# Choosing an electron density when acceptors are present

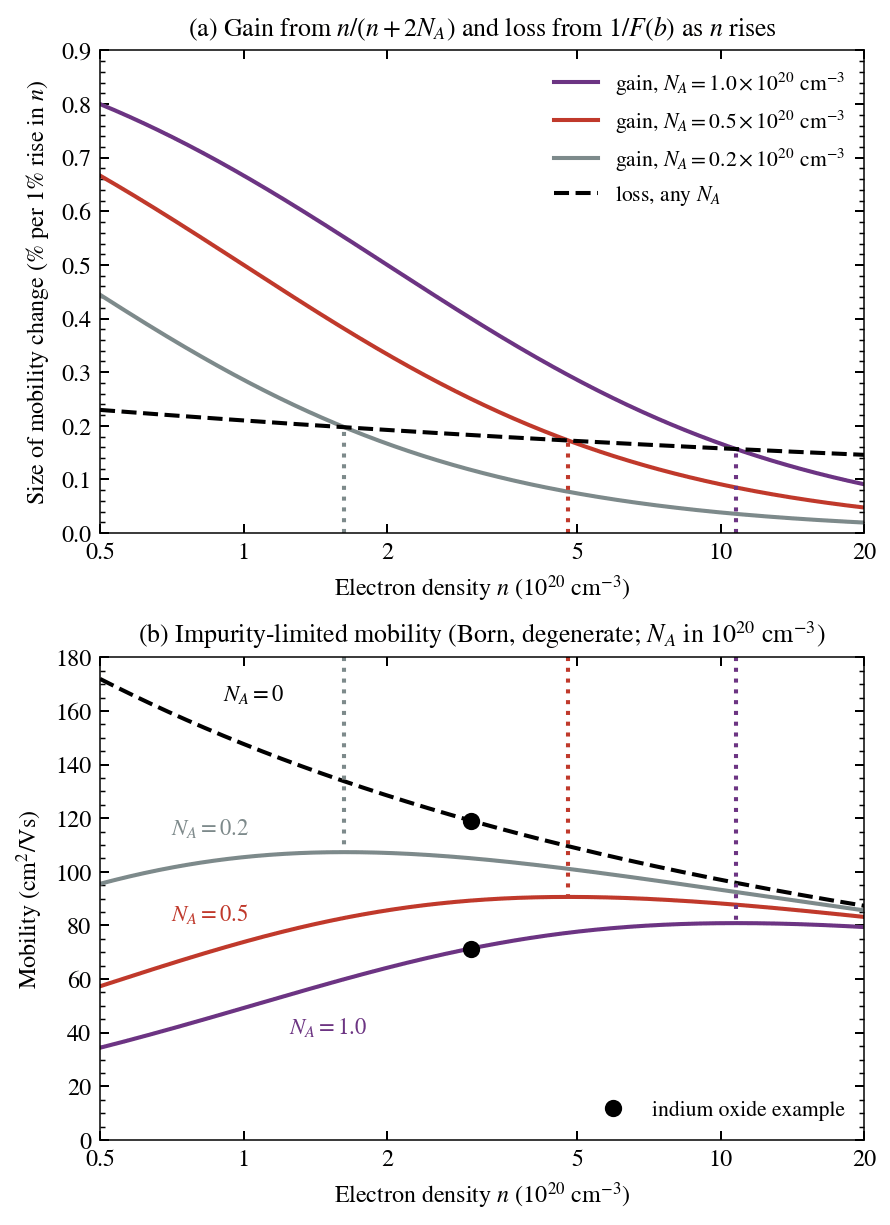

## What is drawn

Two stacked panels share a logarithmic horizontal axis: electron density $n$, from 0.5 to 20 in units of $10^{20}\ \mathrm{cm^{-3}}$, used throughout below. Grey, red and purple stand for single-acceptor densities $N_A$ of 0.2, 0.5 and 1.0.

Panel (a) shows the percentage change in mobility per 1% rise in $n$, split into a gain and a loss. The three solid gain curves fall steeply, with purple highest and grey lowest. One black dashed loss curve, valid for any $N_A$, slopes gently from 0.23 to 0.15. It crosses grey near $n=1.6$, red just left of the tick at 5, and purple near 10.8. Dotted verticals drop from the crossings to the axis.

Panel (b) shows mobility. Dotted lines at the same densities descend from the top edge to the maxima of three broad humps, grey highest and purple lowest. The black dashed curve, $N_A=0$, has no hump: it falls steadily from about 172 to 87 cm²/Vs. At the right edge all four curves draw together. Two black dots at $n=3$ mark an indium oxide example, one on the dashed curve and one on the purple.

## What it means for a design

The curves are Born-approximation results for a degenerate parabolic band (mass $0.30\,m_e$, relative permittivity 9.0), with scattering only from randomly placed, singly charged centres. Raising $n$ at fixed $N_A$ means adding ionized donors; neutrality gives $n+2N_A$ centres. Each scatters at a rate proportional to $F(b)/n$, so mobility varies as $n/(n+2N_A)$ times $1/F(b)$. The first factor gives the gain: electrons multiply faster than centres. The second gives the loss: $F(b)=\ln(1+b)-b/(1+b)$ rises with $n$, because $b$ scales as the squared ratio of screening length to Fermi wavelength, which grows.

**For highest mobility**, set gain equal to loss, $L$:

$$\frac{2N_A}{n+2N_A}=L \quad\Rightarrow\quad n=2N_A\left(\frac1L-1\right).$$

With $L$ between 0.16 and 0.20 at the crossings, the best $n$ is roughly 8 to 11 times $N_A$.

**For few carriers at nearly the same mobility**, stop well short of the maximum. On the purple curve, $n=5$ already gives about 78 cm²/Vs, against 81 at the top, with less than half the electrons.

**For highest conductivity**, keep going. Conductivity scales as $n\mu$, where $\mu$ is the mobility, so a 1% rise in $n$ changes it by (1 + gain − loss)%. The loss never exceeds 0.23, so conductivity rises across the whole range, even beyond the mobility maximum.

**If acceptors can be removed**, do that first. From the lower dot, go straight up to the red curve: halving $N_A$ at $n=3$ lands above the purple curve's maximum, a mobility that no amount of extra doping in this range reaches at $N_A=1.0$.

Use these as rules for impurity scattering; phonons and grain boundaries lower the mobility of a real film further.